# Curvature of the scaling correction and its response in a hydrogenic centre

## Energy at fractional occupation

A fixed point nucleus of charge $Z$ binds a fraction $f$ of one nonrelativistic electron, with $0\le f\le 1$. We use Hartree atomic units: lengths are in Bohr radii $a_0$ and energies in $E_h$ = 27.211 eV. The electron occupies one spin orbital $\varphi$. The orbital density $\rho=|\varphi|^2$ integrates to one, so the electron density is $f\rho$.

Three premises define the model, and each holds until one of the changes below lifts it:

- The orbital is frozen, that is, it is the same for all $f$.
- The whole density has one spin direction.
- The energy is the sum of the kinetic energy, the nuclear attraction, the Hartree energy and the exchange energy of the local density approximation (LDA), with no correlation term.

For spin densities $n_\uparrow$ and $n_\downarrow$ the LDA exchange energy is

$$E_x=-C_x\sum_\sigma\int n_\sigma^{4/3}\,d^3r,\qquad C_x=\frac34\left(\frac6\pi\right)^{1/3}.$$

Let $h$ be the expectation value in $\varphi$ of the kinetic energy plus the nuclear attraction, and define two positive integrals,

$$J=\iint\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad X=C_x\int\rho^{4/3}\,d^3r .$$

The one-electron terms are linear in the density, the Hartree term is quadratic, and exchange has the power $4/3$. Hence

$$E(f)=fh+\tfrac12f^2J-f^{4/3}X. \tag{1}$$

A statistical mixture of the bare nucleus, with weight $1-f$, and a one-electron state, with weight $f$, has an energy linear in $f$. Equation (1) is not linear. We define the scaling correction $\Delta E$ as the energy that must be added to $E(f)$ to bring it onto the straight line through its own end points, $E(0)=0$ and $E(1)$:

$$\Delta E(f)=fE(1)-E(f)=\tfrac12f(1-f)J-\left(f-f^{4/3}\right)X. \tag{2}$$

With this convention the deviation of $E$ from linearity is $-\Delta E$, and a positive $\Delta E$ means that the energy sags below the line. The term $h$ has dropped out. The Hartree term causes a sag, and exchange opposes it because $f>f^{4/3}$ for $0<f<1$.

## The curvature

We represent Eq. (2) by the parabola $\tfrac12\kappa f(1-f)$. It vanishes at both end points and has the second derivative $-\kappa$, so adding it cancels a constant curvature $\kappa$ in the energy. The exchange part of Eq. (2) is not a parabola, and a matching condition is therefore needed to fix $\kappa$.

Require the parabola to equal $\Delta E$ at an occupation $f_*$. Division of Eq. (2) by $\tfrac12f_*(1-f_*)$ gives

$$\kappa=J-\frac23\,\tau X=J-\frac{2\tau C_x}{3}\int\rho^{4/3}\,d^3r, \tag{3}$$

with

$$\tau(f_*)=\frac{3\left(1-f_*^{1/3}\right)}{1-f_*}=\frac{3}{1+f_*^{1/3}+f_*^{2/3}}. \tag{4}$$

The second form follows from $1-y^3=(1-y)(1+y+y^2)$ with $y=f_*^{1/3}$. Its denominator grows with $f_*$, so $\tau$ falls monotonically from 3 at $f_*=0$ to 1 at $f_*=1$.

Matching at the midpoint gives $\tau_0=\tau(1/2)=6(1-2^{-1/3})$ = 1.238. In that case $\kappa$ is eight times the sag at half occupation:

$$\kappa=8\,\Delta E(\tfrac12)=4E(1)-8E(\tfrac12). \tag{5}$$

The limit $f_*\to1$ matches slopes instead of values. At $f=1$ the slope of Eq. (2) is $-J/2+X/3$ and that of the parabola is $-\kappa/2$. Equating them gives $\kappa=J-2X/3$, which is Eq. (3) with $\tau=1$.

## The reference case

The hydrogenic 1s orbital has $\rho=(Z^3/\pi)e^{-2Zr}$ and $h=-Z^2/2$. By Gauss's law the Hartree potential of this density is

$$v(r)=\frac{1-(1+Zr)e^{-2Zr}}{r}.$$

The integral of $\rho v$ gives $J$, and $\rho^{4/3}$ is a single exponential, so that

$$J=\frac58Z,\qquad X=xZ,\qquad x=\frac{81\cdot6^{1/3}}{256\,\pi^{2/3}}. \tag{6}$$

Numerically $x$ = 0.2680. With midpoint matching,

$$\kappa=kZ,\qquad k=\frac58-\frac23\tau_0x, \tag{7}$$

and $k$ = 0.4038. Since $\tau\le3$, Eq. (3) gives $\kappa\ge J-2X$ for any matching point, and $(J-2X)/Z$ = 0.0889 is positive. The 1s energy therefore lies below the straight line at every fractional occupation.

The reference case is the 1s orbital with $Z=1$ and $f_*=1/2$. Its Hartree part is $J$ = 17.01 eV and its exchange part is $2\tau_0X/3$ = 6.02 eV. Their difference is the reference curvature $\kappa_0$ = 10.99 eV, and the sag at half occupation is 1.37 eV.

## The question

Starting each time from the reference case, predict the sign and size of the change in $\kappa$, and then calculate it, when

1. the nuclear charge is doubled;
2. the ion is replaced by a hydrogenic donor in a semiconductor;
3. the electron is placed in the $2p_z$ orbital;
4. the matching point is moved from $f_*=1/2$ to $f_*=1$;
5. the electron is shared equally between the two spin directions;
6. a quarter of the LDA exchange is replaced by Fock exchange;
7. the size of the orbital is allowed to relax at each $f$.

Two rules serve for the predictions.

**Dilation rule.** Replace $\rho(\mathbf r)$ by $\lambda^3\rho(\lambda\mathbf r)$, which keeps the normalisation and divides all lengths by $\lambda$. The integral $J$ contains one inverse distance and is multiplied by $\lambda$. In $X$ the integrand gains $\lambda^4$ and the volume element $\lambda^{-3}$, so $X$ is multiplied by $\lambda$ too. At fixed shape, $\kappa$ is inversely proportional to the size of the orbital.

**Weight rule.** Equation (3) is linear in $J$ and in the product $\tau X$. For finite changes of either,

$$\frac{\delta\kappa}{\kappa}=(1+w)\frac{\delta J}{J}-w\,\frac{\delta(\tau X)}{\tau X},\qquad w=\frac{2\tau X}{3\kappa}, \tag{8}$$

where $w$ and the denominators refer to the starting state. A dilation leaves $w$ unchanged. In the reference case $w$ = 0.548, about one half. A relative change of the exchange part thus appears in $\kappa$ with the opposite sign and about half the size.

## 1. Doubling the nuclear charge

**Reasoning.** The charge enters $h$, but $h$ is absent from Eq. (2). It can therefore act on $\kappa$ through the density alone. Doubling $Z$ halves the radius of the 1s orbital at fixed shape, so $\kappa$ should double. The binding energy $Z^2/2$ grows fourfold, so the sag should halve relative to it.

**Calculation.** For He$^+$, Eq. (7) gives $\kappa$ = 21.98 eV. The ratio of the sag to the binding energy is

$$\frac{\kappa/8}{Z^2/2}=\frac{k}{4Z},$$

which is 10.1 % for H and 5.05 % for He$^+$. If the hydrogen value $\kappa_0$ were used for He$^+$, the corrected energy at $f=1/2$ would still lie 1.37 eV below the line. No single constant straightens both ions, so the curvature has to depend on the system.

## 2. Replacing the ion by a donor in a semiconductor

Take a model semiconductor with one isotropic parabolic conduction band, of assumed effective mass $m^*$ = 0.3 in units of the electron mass, and with an assumed uniform relative permittivity $K$ = 12. The kinetic operator is $-\tfrac12\nabla^2/m^*$, and every Coulomb interaction is divided by $K$. The donor has $Z=1$, and $\varphi$ is its 1s envelope function.

**Reasoning.** The Hartree and exchange energies are both of first order in the interaction, so each is divided by $K$ at fixed density. The weaker attraction and the lighter mass also enlarge the orbital by $K/m^*$, and the dilation rule supplies a further factor $m^*/K$. The curvature should fall by the factor $m^*/K^2$, with the permittivity acting twice.

**Calculation.** An orbital proportional to $e^{-\zeta r}$ has the one-electron energy $\tfrac12\zeta^2/m^*-Z\zeta/K$. The minimum lies at $\zeta=Zm^*/K$ and gives the binding energy $B=\tfrac12(m^*/K^2)Z^2$. Equation (7), with $\zeta$ in place of $Z$ and the interaction divided by $K$, becomes

$$\kappa=\frac{k\zeta}{K}=\frac{m^*}{K^2}\,kZ. \tag{9}$$

The model donor has an orbital radius $1/\zeta$ of 2.12 nm, a binding energy of 28.3 meV and a curvature of 22.9 meV. The ratio $\kappa/B=2k/Z$ contains neither $m^*$ nor $K$ and equals 0.808, as for the free atom. Screening reduces the curvature in absolute terms and leaves the sag the same fraction of the binding energy.

## 3. Moving the electron to the $2p_z$ orbital

The occupation is now constrained to the hydrogenic $2p_z$ orbital, and the straight line ends at the energy of that orbital with $f=1$.

**Reasoning.** The mean radius grows from $3/(2Z)$ for 1s to $5/Z$ for $2p_z$. If the new density were a dilated copy of the old one, $\kappa$ would be multiplied by the inverse ratio of these radii. We predict a fall to about $3/10$ of $\kappa_0$, and the calculation supplies the effect of the change in shape.

**Calculation.** The density is

$$\rho=\frac{Z^5}{32\pi}r^2e^{-Zr}\cos^2\theta=\frac{p(r)}{4\pi r^2}\left[1+2P_2(\cos\theta)\right],\qquad p(r)=\frac{Z^5r^4e^{-Zr}}{24},$$

where $P_2$ is the Legendre polynomial of degree two. In the multipole expansion of $1/|\mathbf r-\mathbf r'|$, a term $c_lP_l$ in the bracket contributes $c_l^2F^l/(2l+1)^2$ to $J$, with

$$F^l=\int_0^\infty\!\!\int_0^\infty p(r)\,p(r')\,\frac{r_<^{\,l}}{r_>^{\,l+1}}\,dr\,dr' .$$

Here $r_<$ and $r_>$ are the smaller and the larger of the two radii. The integrals are $F^0=93Z/512$ and $F^2=45Z/512$, so

$$J=F^0+\frac{4}{25}F^2=\frac{501}{2560}Z .$$

In $X$, the integral of $|\cos\theta|^{8/3}$ over the solid angle is $12\pi/11$, and the radial integral is a gamma function:

$$X=C_x\,\frac{12\pi}{11}\,\frac{\Gamma(17/3)\,(3/4)^{17/3}}{(32\pi)^{4/3}}\,Z .$$

For $Z=1$ these give $J$ = 5.33 eV and $X$ = 2.50 eV. Equation (3) yields $\kappa$ = 3.27 eV, or 0.297 times $\kappa_0$.

This value differs from the prediction by 0.95 %, and the weight rule shows why the difference is small. The actual $J$ exceeds that of the dilated 1s density by 4.38 %, and the actual $X$ exceeds its counterpart by 14.1 %. In Eq. (8) the first excess raises $\kappa$ by 6.77 % and the second lowers it by 7.72 %. The two effects of shape largely cancel, and the estimate is closer for $\kappa$ than for either of its parts.

## 4. Matching the slope at full occupation

**Reasoning.** The density is unchanged, so $J$ and $X$ stay fixed. By Eq. (4), $\tau$ drops from $\tau_0$ to 1, which is a loss of about a fifth. Less exchange is subtracted, and the weight rule predicts a rise of $\kappa$ by about a tenth.

**Calculation.** Equation (3) gives

$$\delta\kappa=\tfrac23(\tau_0-1)X,$$

which is 1.16 eV or 10.5 %. The new curvature is 12.14 eV.

The choice of $\tau$ also moves the orbital energy, defined as the slope of the energy with respect to $f$. At $f=1$, Eq. (1) has the slope $h+J-4X/3$, and the parabola adds $-\kappa/2$. Since $E(1)=h+J/2-X$, the corrected orbital energy is

$$\varepsilon=h+J-\tfrac43X-\tfrac12\kappa=E(1)+\tfrac13(\tau-1)X. \tag{10}$$

For hydrogen the uncorrected slope is −6.323 eV. It becomes −11.82 eV with $\tau=\tau_0$ and −12.40 eV with $\tau=1$. The last value equals the energy difference $E(1)-E(0)$, as the slope of a straight line must.

Slope matching in turn overcorrects the midpoint, which then lies above the line by $\delta\kappa/8$ = 0.145 eV. One parabola thus cannot satisfy both conditions. Neither choice alters $E(1)$, which remains above the hydrogenic eigenvalue $-Z^2/2$ by $J/2-X$ = 1.21 eV.

Neither parabola follows the scaling correction over the whole range: the one matched at the midpoint is too large below $f=1/2$ and too small above it, while the one matched in slope at $f=1$ is too large at every fractional occupation. The figure compares $\Delta E(f)$ of Eq. (2) for the frozen 1s orbital with $Z=1$ with the two parabolas $\tfrac12\kappa f(1-f)$, which have $\kappa$ = 10.99 eV for $f_*=1/2$ and $\kappa$ = 12.14 eV for $f_*=1$.

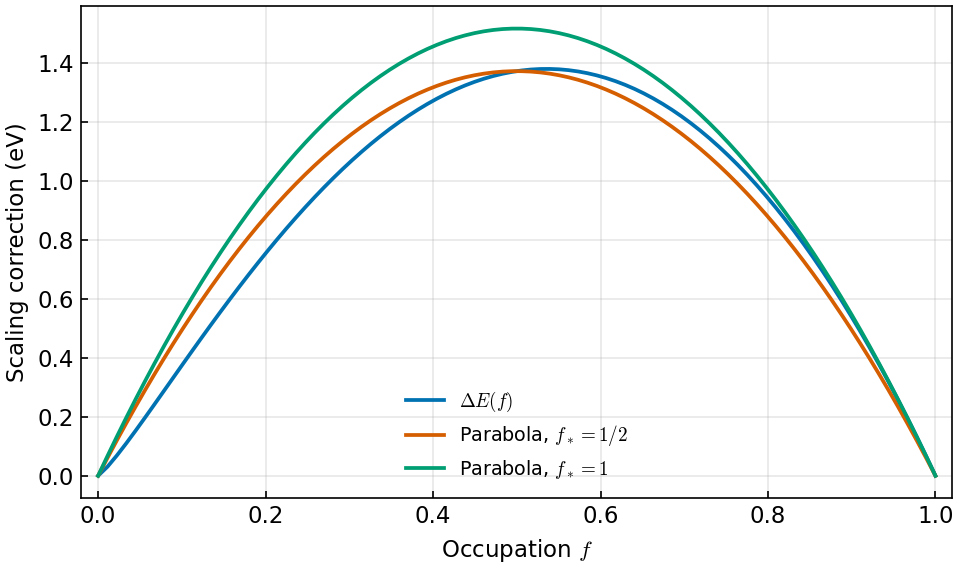

## 5. Sharing the electron between the spins

Set $n_\uparrow=n_\downarrow=f\rho/2$, and let the straight line end at the energy of this spin-shared density with $f=1$.

**Reasoning.** The Hartree energy depends on the total density and does not change. Exchange acts within each spin and grows faster than linearly with the spin density, so dividing the density into halves weakens it. The factor is $2\cdot2^{-4/3}=2^{-1/3}$, a loss of about a fifth. By the weight rule $\kappa$ should rise by about a tenth.

**Calculation.** Equations (1) to (3) hold with $X$ replaced by $2^{-1/3}X$. The power of $f$ is the same as before, so $\tau_0$ is unchanged. With $1-2^{-1/3}=\tau_0/6$,

$$\delta\kappa=\tfrac23\tau_0\left(1-2^{-1/3}\right)X=\frac{\tau_0^2}{9}X,$$

which is 1.24 eV or 11.3 %. The new curvature is 12.23 eV.

The end point moves as well: $E(1)$ rises by $\tau_0X/6$ = 1.50 eV. The one-electron Hamiltonian contains no spin, so a mixture of its two 1s spin states has the same energy as either state. This rise is therefore an error of the functional. A correction proportional to $f(1-f)$ in the total occupation vanishes at $f=1$ and leaves that error in place.

## 6. Admixing Fock exchange

Replace a fraction $a$ of the LDA exchange by Fock exchange, evaluated with the one-spin density matrix $f\varphi(\mathbf r)\varphi^*(\mathbf r')$.

**Reasoning.** Fock exchange is quadratic in the density matrix and equals $-f^2J/2$ for this single orbital. It cancels the Hartree term at every $f$, so a functional with full Fock exchange has no curvature. The hybrid energy is a weighted mean of that functional and the LDA, and Eq. (5) is linear in the energy. For $a=1/4$ the curvature should fall by a quarter.

**Calculation.** The hybrid energy is

$$E_a(f)=fh+\tfrac12f^2J-\tfrac12af^2J-(1-a)f^{4/3}X=fh+(1-a)\left(\tfrac12f^2J-f^{4/3}X\right),$$

and Eq. (5) gives

$$\kappa=(1-a)\left(J-\tfrac23\tau_0X\right). \tag{11}$$

For $a=1/4$ the added Fock exchange lowers $\kappa$ by $aJ$ = 4.25 eV, and the removal of LDA exchange raises it by 1.50 eV. The result is $\kappa$ = 8.24 eV. If $a$ is chosen for each ion so that $\kappa$ vanishes, Eq. (11) gives $a=1$ for every $Z$. In this family of one-electron ions the curvature depends on the system, while the mixing fraction that removes it does not.

## 7. Letting the orbital relax

Let the orbital be proportional to $e^{-\zeta r}$, and minimise the energy over $\zeta$ separately at each $f$. The curvature is defined by Eq. (5) with the minimised energies.

**Reasoning.** Equation (5) is four times the difference between the energies per electron, $E(f)/f$, at $f=1$ and at $f=1/2$. Relaxation lowers both. The gain at $f=1$ reduces $\kappa$ and the gain at $f=1/2$ increases it, so the larger gain decides the sign.

By the dilation rule, the interaction energy per electron, $fJ/2-f^{1/3}X$, is proportional to $\zeta$. For $Z=1$ its value is thus also the slope that drives $\zeta$ away from $Z$. The one-electron energy $\zeta^2/2-Z\zeta$ resists with a second derivative of one, so each gain is half the square of that slope in atomic units.

At $f=1$ the interaction energy per electron is 1.21 eV, and the orbital expands. At $f=1/2$ it is −1.54 eV, and the orbital contracts. The second value is larger in magnitude, so $\kappa$ should rise. The rise must be less than four times the gain per electron at the midpoint, which is 1.58 % of $\kappa_0$.

**Calculation.** With $J=5\zeta/8$ and $X=x\zeta$, Eq. (1) becomes

$$E(f,\zeta)=f\left[\tfrac12\zeta^2-\bigl(Z-s(f)\bigr)\zeta\right],\qquad s(f)=\tfrac{5}{16}f-xf^{1/3}.$$

The minimum lies at $\zeta=Z-s(f)$, which is positive for $Z\ge1$ because $s\le5/16$. The minimised energy is

$$E_{\rm rel}(f)=-\tfrac12f\,[Z-s(f)]^2=E(f,Z)-\tfrac12f\,s(f)^2 .$$

Insertion into Eq. (5) gives

$$\kappa_{\rm rel}=kZ+2\left[s(\tfrac12)^2-s(1)^2\right]. \tag{12}$$

For hydrogen the exponent is 1.056 at $f=1/2$ and 0.956 at $f=1$. The curvature rises by 0.0661 eV, or 0.601 %, within the predicted bound. The added term in Eq. (12) is independent of $Z$, so its relative size falls as $1/Z$.

The size of the response depends on which frozen orbital is the starting point. Suppose that the orbital is frozen at its optimum for $f=1$, where $\zeta=Z-s(1)$ and the curvature is $k[Z-s(1)]$. Relaxation then gains nothing at the end point, and the variational principle fixes the sign of the change as positive. Equation (5) for the frozen orbital gives $k=4[s(1)-s(1/2)]$, and with it

$$\kappa_{\rm rel}-k\,[Z-s(1)]=2\left[s(1)-s(\tfrac12)\right]^2=\frac{k^2}{8},$$

which is 0.555 eV for every $Z\ge1$.

## The responses compared

| Change | Predicted effect on $\kappa$ | $\kappa$ (eV) | $\kappa/\kappa_0$ |
|---|---|---|---|
| Reference case | none | 10.99 | 1 |
| 1. $Z$ = 2 | doubles | 21.98 | 2 |
| 2. Model donor | factor $m^*/K^2$ | 0.0229 | 0.00208 |
| 3. $2p_z$ orbital | factor of about $3/10$ | 3.27 | 0.297 |
| 4. $\tau=1$ | rises by about a tenth | 12.14 | 1.105 |
| 5. Shared spin | rises by about a tenth | 12.23 | 1.113 |
| 6. $a=1/4$ | falls by a quarter | 8.24 | 0.750 |
| 7. Relaxed exponent | rises by less than 1.58 % | 11.05 | 1.006 |

For a frozen hydrogenic orbital of one spin direction, changes 1 to 4 and 6 combine into

$$\kappa=(1-a)\,\frac{Zm^*}{K^2}\left[J_1-\tfrac23\,\tau(f_*)\,X_1\right],$$

where $J_1$ and $X_1$ are the integrals of the chosen orbital for $Z=m^*=K=1$. The charge, the medium and the Fock fraction multiply the Hartree and exchange parts by a common factor. The shape of the orbital and the matching point set the balance between the two parts.